\section*{How fast does the faradaic current rise in a galvanostatic plating pulse?}

\subsection*{Question}

I am modelling cobalt interconnect plating with rectangular current pulses. The peak current density is 20 mA/cm$^2$. Each pulse lasts 0.5 ms, and 2 ms at zero applied current follow before the next one. The supply switches at once, but part of its current charges the double layer, so the faradaic current lags behind.

I take a constant double-layer capacitance $C$ and a Tafel law with coefficient $b$ for the reaction. What is the faradaic current as a function of time within a pulse? Is $bC/i_p$ the time after which the metal deposits at nearly the full rate? And how much of the deposition is left for the off-time?

\subsection*{Answer}

The faradaic current follows a logistic curve. The quantity $bC/i_p$ is its time scale, but the time to reach a chosen fraction of the peak is this scale multiplied by a logarithm. The logarithm contains the current at the start of the pulse, and the preceding off-time sets that current. The problems below derive each of these statements and end with your pulse train.

\textbf{Conventions and premises.} All currents are per unit area, and cathodic currents are positive. The overpotential $\eta$ is the magnitude of the cathodic overpotential across the interface. The coefficient $b$ belongs to a factor $e$ in current, so the Tafel slope per decade is $b\ln 10$. The electrode is uniform, $C$ and $b$ are constant, and the concentration at the surface stays constant. One cathodic reaction carries the whole faradaic current, and its back reaction is left out:
\begin{equation}
i_F = i_0\, e^{\eta/b}. \label{eq:tafel}
\end{equation}

\subsubsection*{Problem 1: An equation for the current alone}

During the pulse the supply delivers the constant current $i_p$. Eliminate $\eta$ from the charge balance and find the stationary current.

\textbf{Solution.} The applied current divides into a part that charges the double layer and a part that drives the reaction:
\begin{equation}
C\,\frac{d\eta}{dt} = i_p - i_F. \label{eq:balance}
\end{equation}
Differentiating (\ref{eq:tafel}) with respect to time gives
\begin{equation}
\frac{di_F}{dt} = \frac{i_F}{b}\,\frac{d\eta}{dt}.
\end{equation}
Inserting $d\eta/dt$ from (\ref{eq:balance}) yields
\begin{equation}
\frac{di_F}{dt} = \frac{i_F\,(i_p - i_F)}{bC}. \label{eq:rate}
\end{equation}
The exchange current density $i_0$ has dropped out. It fixes the overpotential that belongs to a given current, but not the way in which the current evolves from a given starting value.

For positive $i_F$ the right-hand side vanishes at $i_F = i_p$. It is positive below this value and negative above it, so the current moves towards $i_p$ from either side.

\subsubsection*{Problem 2: The logistic rise}

The pulse starts at $t=0$ with $i_F = i_s > 0$. Solve (\ref{eq:rate}).

\textbf{Solution.} The equation is quadratic in $i_F$ but linear in the reciprocal $u = 1/i_F$. From $du/dt = -i_F^{-2}\,di_F/dt$ follows
\begin{equation}
\frac{du}{dt} = -\frac{i_p - i_F}{bC\,i_F} = \frac{1 - i_p u}{bC}. \label{eq:linear}
\end{equation}
Define the time scale
\begin{equation}
\tau = \frac{bC}{i_p} \label{eq:tau}
\end{equation}
and the dimensionless reciprocal $y = i_p u = i_p/i_F$. Then $dy/dt = (1-y)/\tau$, and the difference $y-1$ decays exponentially:
\begin{equation}
y(t) = 1 + \left(\frac{i_p}{i_s} - 1\right) e^{-t/\tau}. \label{eq:y}
\end{equation}
Since $i_F = i_p/y$, the current is
\begin{equation}
i_F(t) = \frac{i_p}{1 + \left(\dfrac{i_p}{i_s} - 1\right) e^{-i_p t/(bC)}}. \label{eq:logistic}
\end{equation}
At $t=0$ the denominator equals $i_p/i_s$, which returns $i_F = i_s$. For $t\to\infty$ the exponential vanishes and $i_F\to i_p$.

\subsubsection*{Problem 3: What the time scale does and does not say}

Let $i_s < i_p$. Find the time $t_f$ at which the current reaches the fraction $f$ of the peak, where $i_s/i_p < f < 1$. Find also the steepest point of the curve and the time between one tenth and nine tenths of the peak.

\textbf{Solution.} Setting $y = 1/f$ in (\ref{eq:y}) gives
\begin{equation}
\frac{1-f}{f} = \left(\frac{i_p}{i_s}-1\right) e^{-t_f/\tau},
\end{equation}
and therefore
\begin{equation}
t_f = \frac{bC}{i_p}\,\ln\!\left[\frac{f}{1-f}\left(\frac{i_p}{i_s}-1\right)\right]. \label{eq:tf}
\end{equation}
The rise time is thus proportional to $bC/i_p$ when $f$ and the ratio $i_p/i_s$ are both held fixed. If $i_p$ changes while $i_s$ stays the same, the logarithm changes too.

The rate (\ref{eq:rate}) is a parabola in $i_F$ with its maximum at $i_F = i_p/2$. There it has the value
\begin{equation}
\left(\frac{di_F}{dt}\right)_{\max} = \frac{i_p^2}{4bC}.
\end{equation}
A pulse that starts below half the peak passes this point at $t_{1/2} = \tau\ln(i_p/i_s - 1)$.

For $i_s < i_p/10$, subtracting (\ref{eq:tf}) at $f=1/10$ from its value at $f=9/10$ removes the starting current:
\begin{equation}
t_{9/10} - t_{1/10} = \tau\left(\ln 9 - \ln\frac{1}{9}\right) = 2\tau\ln 9.
\end{equation}
A lower starting current therefore delays the rise without changing its shape. The curve keeps its form and shifts to later times.

\subsubsection*{Problem 4: Where the charge goes during the pulse}

Find the rise in overpotential and the faradaic charge up to time $t$, and show that they account for the charge supplied.

\textbf{Solution.} The Tafel law gives the overpotential from the ratio of the currents:
\begin{equation}
\eta(t) - \eta(0) = b\ln\frac{i_F(t)}{i_s}. \label{eq:eta}
\end{equation}
For the faradaic charge, multiply the numerator and denominator of (\ref{eq:logistic}) by $e^{t/\tau}$. The numerator is then, up to a constant factor, the derivative of the denominator, so that
\begin{equation}
Q_F(t) = \int_0^t i_F\,dt' = bC\,\ln\!\left[1 + \frac{i_s}{i_p}\left(e^{t/\tau}-1\right)\right]. \label{eq:qf}
\end{equation}
The bracket equals $(i_s/i_p)\,e^{t/\tau}\,y(t)$, which is $e^{t/\tau}\,i_s/i_F(t)$. With $bC/\tau = i_p$ this gives
\begin{equation}
Q_F(t) = i_p t - bC\ln\frac{i_F(t)}{i_s}. \label{eq:split}
\end{equation}
By (\ref{eq:eta}) the last term is $C[\eta(t)-\eta(0)]$, the charge stored in the double layer. The two parts add up to the supplied charge $i_p t$.

As $t\to\infty$ the stored charge tends to $bC\ln(i_p/i_s)$. It stays finite, while the supplied charge grows in proportion to time. The fraction of the supplied charge that is stored therefore tends to zero for long pulses.

\subsubsection*{Problem 5: The off-time}

The pulse ends with the faradaic current $i_e$, and the applied current drops to zero. Find the faradaic current at a time $t'$ after the end of the pulse.

\textbf{Solution.} With $i_p = 0$ in (\ref{eq:balance}), the double layer discharges through the reaction, $C\,d\eta/dt' = -i_F$. The reciprocal current then obeys $du/dt' = 1/(bC)$ and grows linearly:
\begin{equation}
i_F(t') = \frac{i_e}{1 + i_e t'/(bC)}. \label{eq:off}
\end{equation}
The decay is hyperbolic, not exponential, because the resistance $d\eta/di_F = b/i_F$ increases as the current falls.

The charge deposited in the off-time is the charge the double layer gives up. If the off-time ends at the current $i_s$, that charge is $bC\ln(i_e/i_s)$.

The equation also shows a limit of the premises. The Tafel law without back reaction reaches $\eta = 0$ when $i_F = i_0$. The model is therefore applied to off-times that end with $i_s > i_0$.

\subsubsection*{Problem 6: The starting current in a repeating pulse train}

Pulses of length $t_{on}$ alternate with off-times $t_{off}$. Find the starting current $i_s$ that repeats from cycle to cycle, show that the train settles to it, and express the rise time through the pulse program.

\textbf{Solution.} Use $y = i_p/i_F$ with the same constant $i_p$ in both phases, and write
\begin{equation}
\theta_{on} = \frac{t_{on}}{\tau}, \qquad \theta_{off} = \frac{t_{off}}{\tau}.
\end{equation}
From (\ref{eq:y}), a pulse takes the starting value $y_s$ to
\begin{equation}
y_e = 1 + (y_s - 1)\,e^{-\theta_{on}}.
\end{equation}
From (\ref{eq:off}), the off-time adds $\theta_{off}$. The next pulse therefore starts at
\begin{equation}
y_s' = 1 + (y_s-1)\,e^{-\theta_{on}} + \theta_{off}. \label{eq:map}
\end{equation}
Setting $y_s' = y_s$ gives
\begin{equation}
\frac{i_p}{i_s} - 1 = \frac{\theta_{off}}{1-e^{-\theta_{on}}}. \label{eq:periodic}
\end{equation}
The map (\ref{eq:map}) is linear with slope $e^{-\theta_{on}} < 1$. Each cycle multiplies the distance from the repeating value by this factor, so the train settles to (\ref{eq:periodic}) from every positive starting current.

Inserting (\ref{eq:periodic}) into (\ref{eq:tf}) yields the rise time in the settled train:
\begin{equation}
t_f = \frac{bC}{i_p}\,\ln\!\left[\frac{f}{1-f}\;\frac{\theta_{off}}{1-e^{-\theta_{on}}}\right]. \label{eq:tfperiodic}
\end{equation}

Now raise $i_p$ at fixed $t_{on}$ and $t_{off}$. Both $\theta_{on}$ and $\theta_{off}$ grow in proportion to $i_p$, so the second fraction in the bracket is a constant times $z/(1-e^{-z})$ with $z = \theta_{on}$. Its derivative is
\begin{equation}
\frac{d}{dz}\,\frac{z}{1-e^{-z}} = \frac{e^{-z}\left(e^{z}-1-z\right)}{\left(1-e^{-z}\right)^2} > 0,
\end{equation}
since $e^z > 1+z$ for $z>0$. The logarithm increases with $i_p$, and so does the product $i_p t_f$. Doubling the peak current therefore leaves more than half of the rise time.

\subsubsection*{Problem 7: The cobalt pulse train}

Apply the results to the peak of 20 mA/cm$^2$ with 0.5 ms on and 2 ms off. Describe the interface by a model electrode with the assumed values $C = $ 20 $\mu$F/cm$^2$, $b = $ 50 mV and $i_0 = $ 0.01 mA/cm$^2$. Find the rise time to the fraction $f = $ 0.95, and the share of the charge deposited in the off-time.

\textbf{Solution.} The time scale (\ref{eq:tau}) is
\begin{equation}
\tau = \frac{bC}{i_p} = 0.0500\ \mathrm{ms}.
\end{equation}
In this unit the pulse has the length $\theta_{on} = $ 10 and the off-time the length $\theta_{off} = $ 40. Equation (\ref{eq:periodic}) then gives $i_p/i_s - 1 = $ 40.0, so each pulse in the settled train starts at
\begin{equation}
i_s = 0.488\ \mathrm{mA/cm^2}.
\end{equation}
This lies above $i_0$, as Problem 5 requires. The overpotential at the start of the pulse is $b\ln(i_s/i_0) = $ 194 mV.

The logistic curve (\ref{eq:logistic}) and the overpotential (\ref{eq:eta}) take these values during the pulse:

\begin{center}
\begin{tabular}{lccc}
Instant & $t$ (ms) & $i_F$ (mA/cm$^2$) & $\eta(t)-\eta(0)$ (mV) \\
\hline
start & 0 & 0.488 & 0 \\
$2\tau$ & 0.100 & 3.12 & 92.8 \\
$4\tau$ & 0.200 & 11.5 & 158 \\
$6\tau$ & 0.300 & 18.2 & 181 \\
$8\tau$ & 0.400 & 19.7 & 185 \\
end & 0.5 & 20.0 & 186 \\
\end{tabular}
\end{center}

After a single $\tau$ the faradaic current is 6.36 \% of the peak. It reaches half the peak at $t_{1/2} = $ 0.184 ms. From (\ref{eq:tfperiodic}), it reaches the fraction 0.95 at
\begin{equation}
t_f = 0.332\ \mathrm{ms},
\end{equation}
which is 6.63 times $\tau$. So in this model $bC/i_p$ is not the time after which deposition runs at nearly the full rate. The logarithm supplies the missing factor.

Compared with the constant applied current $i_p = $ 20 mA/cm$^2$, the faradaic current lags through much of the pulse, as the plot shows for the settled train with 0.5 ms on, 2 ms off, $C = $ 20 $\mu$F/cm$^2$ and $b = $ 50 mV. At $\tau$ the faradaic curve is still near its foot, whereas at $t_f$ it has come within 5 \% of the applied current.

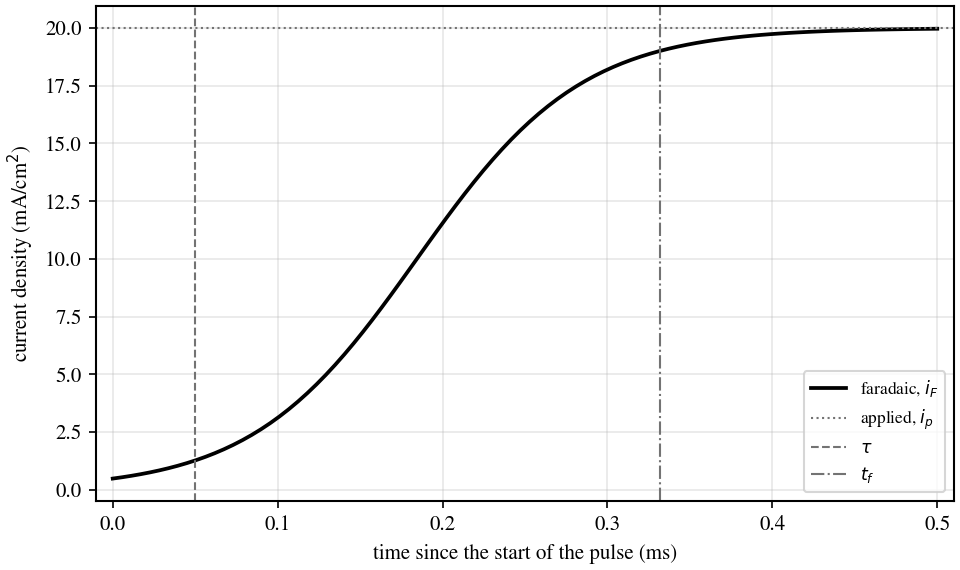

The charge stored during the pulse is $bC\ln(i_e/i_s)$. Divided by the supplied charge $i_p t_{on}$, it gives the share deposited in the off-time:
\begin{equation}
\frac{bC\ln(i_e/i_s)}{i_p t_{on}} = \frac{\ln(i_e/i_s)}{\theta_{on}} = 37.1\ \%.
\end{equation}
More than a third of the deposition in the model thus takes place while the supply delivers no current. The total faradaic charge per cycle is still $i_p t_{on}$, because the double layer returns in the off-time what it took up in the pulse.

Finally, double the peak to 40 mA/cm$^2$ with the same on-time and off-time. The scale $\tau$ halves, but the rise time to the same fraction $f$ becomes 0.183 ms, which is 55.2 \% of its former value. The excess over one half comes from the larger ratio $i_p/i_s$ at the start of each pulse. These figures belong to the model electrode with the assumed $C$, $b$ and $i_0$. For other values of $C$ and $b$, equations (\ref{eq:tau}), (\ref{eq:periodic}) and (\ref{eq:tfperiodic}) give the corresponding result under the same premises.